# When ordering raises the resistivity: the superlattice-gap criterion

Long-range order acts on the resistivity of a binary alloy in two opposed ways. It makes the site energies more regular, which weakens the scattering by disorder. It also makes the mean potential alternate between two sublattices, which opens a superlattice gap and lowers the current carried per scattering time. The derivation below obtains both effects from one microscopic model and then finds the sign of the net change.

## Premises and conventions

1. The alloy contains equal numbers of atoms X and Y on $N$ sites. The sites form two equivalent sublattices, $\alpha$ and $\beta$, with $N/2$ sites each. Nearest neighbours of an $\alpha$ site lie on $\beta$, and conversely. The structure has cubic point symmetry at every degree of order, so its conductivity is a scalar.
2. An $\alpha$ site holds X with probability $(1+S)/2$, and a $\beta$ site holds X with probability $(1-S)/2$, where $0\le S\le 1$. Apart from these probabilities the occupations are independent. The value $S=0$ means disorder and $S=1$ complete order.
3. Electrons hop between nearest neighbours with a real amplitude that does not depend on the species. The site energy is $+\Delta/2$ on X and $-\Delta/2$ on Y.
4. Each site carries a classical local oscillator of stiffness $\kappa$. A displacement $X_i$ shifts the site energy by $gX_i$. The oscillators are independent of one another and of the occupations. Their quanta are small compared with $k_BT$, so scattering is treated as elastic.
5. Scattering is weak enough for the golden rule and the linear Boltzmann equation. The electrons are degenerate, so $-\partial f_0/\partial E$ acts as $\delta(E-E_F)$.
6. Electron number, composition and hopping are held fixed as $S$ changes. States of different order are compared at the same temperature.

The electron charge is $-e$, and spin degeneracy is 2.

## Mean potential and fluctuations

The mean site energy on $\alpha$ is

$$
\frac{\Delta}{2}\,\frac{1+S}{2}-\frac{\Delta}{2}\,\frac{1-S}{2}=\frac{S\Delta}{2}\equiv u .
$$

On $\beta$ the two probabilities are exchanged, and the mean is $-u$. Since the square of the site energy is $\Delta^2/4$ for either species, the variance from composition is the same on both sublattices:

$$
\frac{\Delta^2}{4}-u^2=\frac{\Delta^2}{4}(1-S^2).
$$

Equipartition gives $\langle X_i^2\rangle=k_BT/\kappa$, so the thermal variance is $g^2k_BT/\kappa$. The two fluctuations are independent and their variances add:

$$
W=\frac{\Delta^2}{4}(1-S^2)+\frac{g^2k_BT}{\kappa}. \tag{1}
$$

The mean part $\pm u$ is periodic and belongs in the band structure. The fluctuating part, with variance $W$ and no correlation between sites, causes the scattering.

## The gap and the carriers

For a wavevector $\mathbf k$ in the zone of the two-site cell, let $\gamma_{\mathbf k}$ be the hopping sum between the sublattices, and let $\varepsilon_{\mathbf k}=|\gamma_{\mathbf k}|$. The mean Hamiltonian is

$$
H_{\mathbf k}=\begin{pmatrix}u&\gamma_{\mathbf k}\\ \gamma_{\mathbf k}^*&-u\end{pmatrix},
\qquad
E_{\mathbf k}=\pm\sqrt{\varepsilon_{\mathbf k}^2+u^2}. \tag{2}
$$

The energies follow from $H_{\mathbf k}^2=(\varepsilon_{\mathbf k}^2+u^2)\,\mathbb 1$ and $\operatorname{tr}H_{\mathbf k}=0$. No state lies between $-|u|$ and $|u|$.

Suppose that the Fermi surface of the disordered alloy is $\varepsilon_{\mathbf k}=\varepsilon_F$ with $\varepsilon_F>0$. Within either band, $E_{\mathbf k}$ is a monotonic function of $\varepsilon_{\mathbf k}$. Filling the band to a fixed electron number therefore fills the same region of $\mathbf k$ at every $S$. The Fermi surface stays at $\varepsilon_{\mathbf k}=\varepsilon_F$, while the Fermi energy moves to $E_F=\pm\sqrt{\varepsilon_F^2+u^2}$.

The velocity does change. From $\hbar\mathbf v=\nabla_{\mathbf k}E$, the speed at each point of the Fermi surface is multiplied by

$$
r=\left|\frac{dE}{d\varepsilon}\right|_{\varepsilon_F}=\frac{\varepsilon_F}{\sqrt{\varepsilon_F^2+u^2}}. \tag{3}
$$

Two Fermi-surface quantities enter the resistivity. The first is the transport integral

$$
K=\frac{2}{3}\int\!\frac{d^3k}{(2\pi)^3}\,v_{\mathbf k}^2\,\delta(E_{\mathbf k}-E_F).
$$

Here $v^2$ contributes $r^2$, and the change of variable in the delta function contributes $1/r$. The second is the density of states per site and per spin, $D$, which receives the factor $1/r$ alone. With subscript 0 for the disordered alloy,

$$
K=rK_0,\qquad D=\frac{D_0}{r}. \tag{4}
$$

## The scattering rate

An eigenstate of $H_{\mathbf k}$ at energy $E_F$ has weights $w_\alpha$ and $w_\beta$ on the two sublattices. The projector on this state is $(\mathbb 1+H_{\mathbf k}/E_F)/2$, and its diagonal elements are

$$
w_{\alpha}=\frac12\left(1+\frac{u}{E_F}\right),\qquad
w_{\beta}=\frac12\left(1-\frac{u}{E_F}\right).
$$

In the whole crystal the probability on one $\alpha$ site is $2w_\alpha/N$, and similarly for $\beta$. Let $M_{\mathbf k\mathbf k'}$ be the matrix element of the fluctuating potential between two states on the Fermi surface. Fluctuations on different sites are uncorrelated, so the average of its square is a sum over single sites:

$$
\langle|M_{\mathbf k\mathbf k'}|^2\rangle
=W\,\frac N2\left(\frac2N\right)^2(w_\alpha^2+w_\beta^2)
=\frac WN\left(1+\frac{u^2}{E_F^2}\right). \tag{5}
$$

This value is the same for every pair of states on the Fermi surface. The golden rule then gives the total rate

$$
\frac1\tau=\frac{2\pi}{\hbar}\,W\left(1+\frac{u^2}{E_F^2}\right)D. \tag{6}
$$

To connect this rate with the conductivity, write $\delta f_{\mathbf k}$ for the change of occupation in a field $\boldsymbol{\mathcal E}$, and $P_{\mathbf k\mathbf k'}$ for the transition rate. The linear Boltzmann equation is

$$
e\,\boldsymbol{\mathcal E}\cdot\mathbf v_{\mathbf k}\,\delta(E_{\mathbf k}-E_F)
=-\sum_{\mathbf k'}P_{\mathbf k\mathbf k'}(\delta f_{\mathbf k}-\delta f_{\mathbf k'}).
$$

Try $\delta f_{\mathbf k}=-e\tau\,\boldsymbol{\mathcal E}\cdot\mathbf v_{\mathbf k}\,\delta(E_{\mathbf k}-E_F)$. Real hopping gives $E_{-\mathbf k}=E_{\mathbf k}$ and hence $\mathbf v_{-\mathbf k}=-\mathbf v_{\mathbf k}$. Because the squared matrix element in (5) is uniform, the sum over $\delta f_{\mathbf k'}$ vanishes by this oddness. The remaining term is $-\delta f_{\mathbf k}/\tau$, and the trial form solves the equation. The current density, $-2e$ times the integral of $\mathbf v_{\mathbf k}\,\delta f_{\mathbf k}$ over $d^3k/(2\pi)^3$, gives

$$
\sigma=e^2\tau K,\qquad \rho=\frac{1}{e^2\tau K}. \tag{7}
$$

## The resistivity of the partly ordered alloy

Insert (4) and (6) into (7):

$$
\rho=\frac{2\pi D_0}{\hbar e^2K_0}\,W\,\frac{1}{r^2}\left(1+\frac{u^2}{E_F^2}\right).
$$

With $E_F^2=\varepsilon_F^2+u^2$, the last two factors combine to

$$
\frac{\varepsilon_F^2+u^2}{\varepsilon_F^2}\,
\frac{\varepsilon_F^2+2u^2}{\varepsilon_F^2+u^2}
=1+\frac{2u^2}{\varepsilon_F^2}.
$$

Define

$$
\rho_d=\frac{2\pi D_0}{\hbar e^2K_0}\,\frac{\Delta^2}{4},\qquad
B=\frac{2\pi D_0}{\hbar e^2K_0}\,\frac{g^2k_B}{\kappa},\qquad
q=\frac{\Delta^2}{2\varepsilon_F^2}.
$$

Since $u=S\Delta/2$, the resistivity becomes

$$
\rho(S,T)=\frac{\rho_d(1-S^2)+BT}{\Phi(S)},\qquad
\Phi(S)=\frac{1}{1+qS^2}. \tag{8}
$$

The function $\Phi$ is the effective carrier factor. It combines the loss of velocity, the increase in the density of final states and the unequal sublattice weights. Because it multiplies the conductivity as a whole, it enhances the thermal term as well as the disorder term.

For small $S$,

$$
\Phi(S)=1-qS^2+O(S^4).
$$

The order parameter enters through its square because exchanging the sublattices changes the sign of $S$ but leaves the resistivity unchanged.

## The criterion

Now adopt the quadratic carrier factor as the premise of a more general two-parameter description:

$$
\Phi(S)=1-AS^2,\qquad 0<A<1,
$$

with $A$ independent of $S$ and $T$. In the microscopic model above, $A=q$ to order $S^2$. In the more general description $A$ is a parameter of the alloy and of the current direction. Then

$$
\rho(S,T)=\frac{\rho_d(1-S^2)+BT}{1-AS^2}. \tag{9}
$$

The disordered alloy has $\rho(0,T)=\rho_d+BT$. Subtract this value from (9) over the common denominator. The numerator is

$$
\rho_d(1-S^2)+BT-(\rho_d+BT)(1-AS^2)
=S^2\left[A(\rho_d+BT)-\rho_d\right].
$$

Therefore

$$
\rho(S,T)-\rho(0,T)=\frac{S^2\left[A(\rho_d+BT)-\rho_d\right]}{1-AS^2}. \tag{10}
$$

For $0<S\le1$ both $S^2$ and the denominator are positive, so the bracket alone fixes the sign. Ordering lowers the resistivity if and only if

$$
\boxed{A<A_c(T)\equiv\frac{\rho_d}{\rho_d+BT}} \tag{11}
$$

It raises the resistivity if and only if $A>A_c$, and leaves it unchanged if $A=A_c$.

The threshold $A_c$ is the share of disorder scattering in the resistivity of the disordered alloy. Order can remove this share, whereas the carrier factor acts on the whole resistivity. The criterion compares the two fractions.

### Partial order

The degree of order does not appear in (11). To see that the change is also monotonic, set $z=S^2$ and differentiate (9) at fixed temperature:

$$
\frac{\partial\rho}{\partial z}=\frac{A(\rho_d+BT)-\rho_d}{(1-AS^2)^2}.
$$

The sign is the same throughout $0\le S\le1$. With a constant $A$, each further increase of order continues the trend set by the first.

### The crossing temperature

As $T$ rises, the disorder share $A_c$ falls. Setting $A=A_c$ gives

$$
T^*=\frac{\rho_d(1-A)}{AB},\qquad \rho(S,T^*)=\frac{\rho_d}{A}. \tag{12}
$$

The second equation follows from $\rho_d+BT^*=\rho_d/A$, which turns the numerator of (9) into $(\rho_d/A)(1-AS^2)$. All straight lines $\rho(T)$ of fixed $S$ thus pass through one point. Their slopes are

$$
\frac{\partial\rho}{\partial T}=\frac{B}{1-AS^2},
$$

so the more ordered alloy has the steeper line. It lies below the disordered alloy for $T<T^*$ and above it for $T>T^*$.

### Additional scattering in a narrow line

Suppose that surfaces and grain boundaries add a resistivity $\rho_s$ to the numerator of (9), independent of $S$, and that the same carrier factor divides it. The subtraction leading to (10) then holds with $BT$ replaced by $BT+\rho_s$. The condition for a benefit from order becomes

$$
A<\frac{\rho_d}{\rho_d+\rho_s+BT}.
$$

Under these premises, extra order-independent scattering lowers the threshold. It reduces the share of the resistivity that order can remove.

### The full carrier factor of the microscopic model

The complete $\Phi$ in (8) shows what the constancy of $A$ contributes. Write $d=\rho_d/(\rho_d+BT)$. Then

$$
\frac{\rho(S,T)}{\rho(0,T)}-1=(1-dS^2)(1+qS^2)-1
=S^2\left(q-d-qdS^2\right).
$$

For weak order the sign is that of $q-d$, in agreement with (11) for $A=q$. If $q>d$, the sign changes at

$$
S_0^2=\frac1d-\frac1q,
$$

provided this value is below 1. Weak order then raises the resistivity and sufficiently strong order lowers it. The independence of $S$ in (11) is therefore a consequence of the constant $A$.

## Numerical illustration: a CuAu line at 380 K

Consider a model CuAu line described by (9), with $\rho$ and $A$ referring to current along the line and with $\rho_s=0$. The following parameters are assumed:

- disorder resistivity $\rho_d=100$ nΩ m
- thermal coefficient $B=0.2$ nΩ m K$^{-1}$
- gap parameter $A=0.65$
- order parameter $S=0.9$, for which a fraction 0.950 of the atoms sits on its own sublattice

The numbers below are results of this model and not measured properties of CuAu.

At the operating temperature the thermal term is $BT=76$ nΩ m. The threshold is

$$
A_c=\frac{\rho_d}{\rho_d+BT}=0.568.
$$

The assumed $A$ exceeds it, so ordering raises the resistivity. The separate terms of (9) show how:

| Contribution | Disordered, nΩ m | Ordered, nΩ m |
|---|---:|---:|
| Disorder, $\rho_d(1-S^2)/(1-AS^2)$ | 100 | 40.1 |
| Thermal, $BT/(1-AS^2)$ | 76 | 161 |
| Total | 176 | 201 |

Order lowers the disorder contribution by 59.9 nΩ m, but the reduced carrier factor raises the thermal contribution by 84.5 nΩ m. The total increases by 14.0 %. At fixed length and cross-section, the resistance of the line increases by the same percentage.

The crossing temperature from (12) is $T^*=269$ K, where every degree of order gives 154 nΩ m. The operating temperature lies above this crossing. For the same parameters, ordering would lower the resistivity below $T^*$, as long as the classical thermal term applies.

The plot below shows $\rho(S,T)$ from (9) against temperature for four degrees of order, with $\rho_d$, $B$ and $A$ fixed at the values assumed above. The lines cross at $T^*$: to its left the more ordered alloy has the lower resistivity, and to its right, where the operating temperature of 380 K lies, it has the higher one.

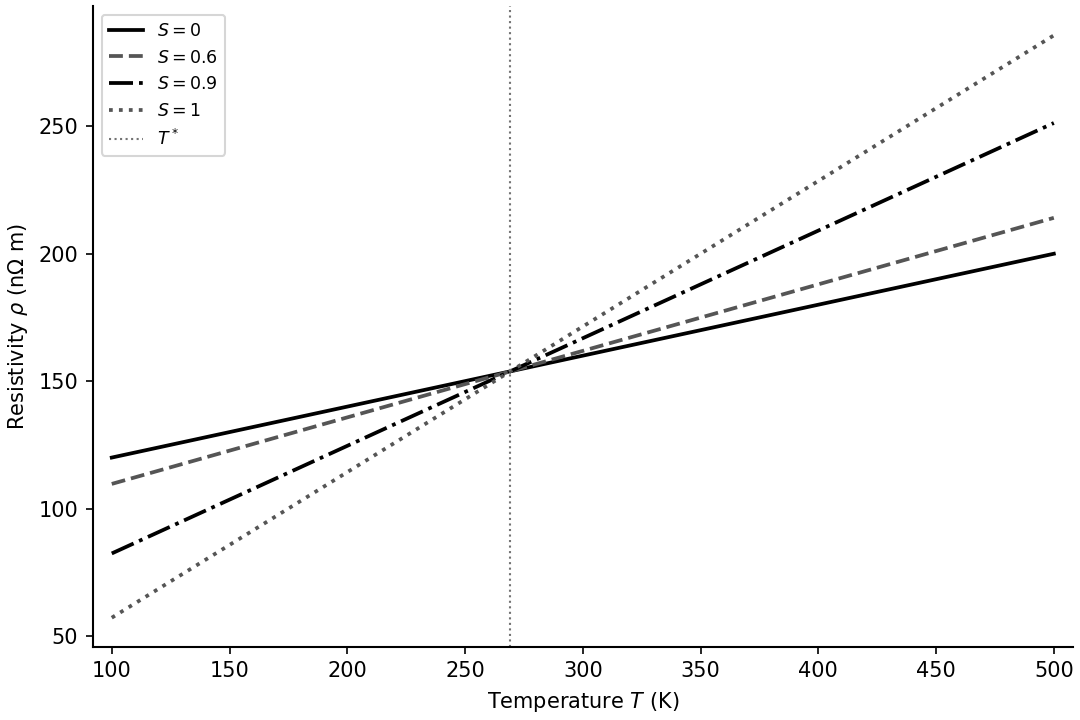

